# Separating a missing background term from a truncated reciprocal sum

An Ewald energy must not depend on the parameter $\eta$ that divides the Coulomb sum between real and reciprocal space. Suppose that a program's energy nevertheless falls when $\eta$ is raised. Two faults could be responsible: the program omits the background term, or it stops the reciprocal sum at too small a wave number $G$. We calculated both cases for a model lattice with one point charge of +2 per cube, neutralised by a uniform background. One comparison of two energies can fail to separate them. Where the magenta and solid green curves cross in Fig. 1b, both faults produce the same drop for the same step in $\eta$. Yet they disagree about which energy to trust. In Fig. 1a the magenta curve descends towards the grey line, so the later energy is the better one; the solid green curve descends away from it, so the earlier one is.

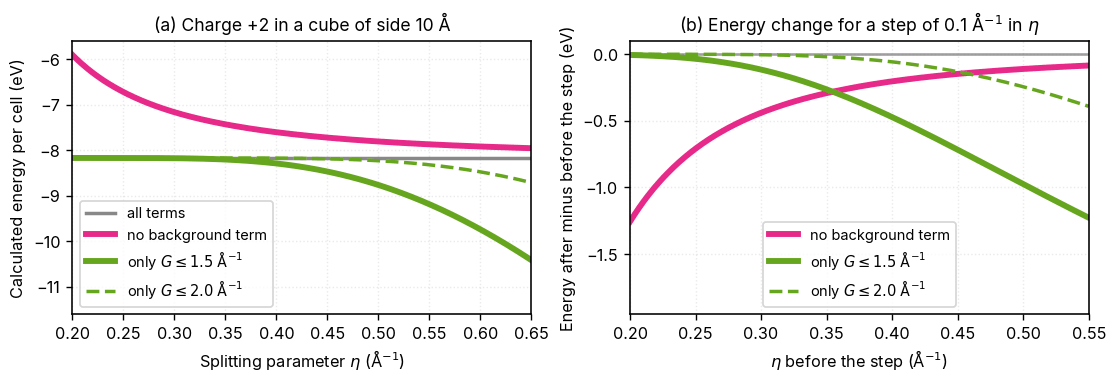

**Figure 1. Two faults that make an Ewald energy depend on $\eta$.** (a) Calculated energy per cell for a point charge of +2 in a periodic cube of side 10 Å with a uniform neutralising background. Grey: complete sum. Magenta: background term omitted, all other terms converged. Green: background term included, reciprocal sum limited to $G\leq1.5$ Å$^{-1}$ (solid) or $G\leq2.0$ Å$^{-1}$ (dashed). (b) Energy change when $\eta$ is raised by 0.1 Å$^{-1}$, plotted against the starting value; the grey line marks zero change.

To decide, we propose three energies at equally spaced $\eta$, with the cutoff held fixed. The first step starts at the crossing of the magenta and solid green curves in Fig. 1b, and the second starts 0.1 Å$^{-1}$ further right. If the background term is missing, the second drop is about half the first; if the sum stops at 1.5 Å$^{-1}$, it is more than twice the first. Both steps are needed: at the second starting point the magenta curve almost meets the dashed one, so that drop alone would not exclude a cutoff of 2.0 Å$^{-1}$. The first drop does, because the dashed curve is still close to zero there. The opposite trends follow from the terms left out. The missing background energy is negative and proportional to $1/\eta^2$, so its omission raises the result by an amount that fades: the magenta curve's height above the grey line, about 2.3 eV at $\eta=0.20$ Å$^{-1}$, should be a quarter of that at 0.40 Å$^{-1}$, as Fig. 1a confirms. The missing reciprocal terms are positive and carry the weight $e^{-G^2/4\eta^2}$, which grows with $\eta$, so their loss pulls the energy down further and further. A fourth run checks the verdict and also covers the case in which both faults are present. At $\eta=0.55$ Å$^{-1}$, raising the cutoff from 1.5 to 2.0 Å$^{-1}$ should lift a truncated energy by about 0.9 eV, the gap between the green curves in Fig. 1a. The background term contains no $G$ and cannot respond. The cutoff should then be raised until the energy settles; if a drift with $\eta$ remains and follows $1/\eta^2$, it points to the missing background term.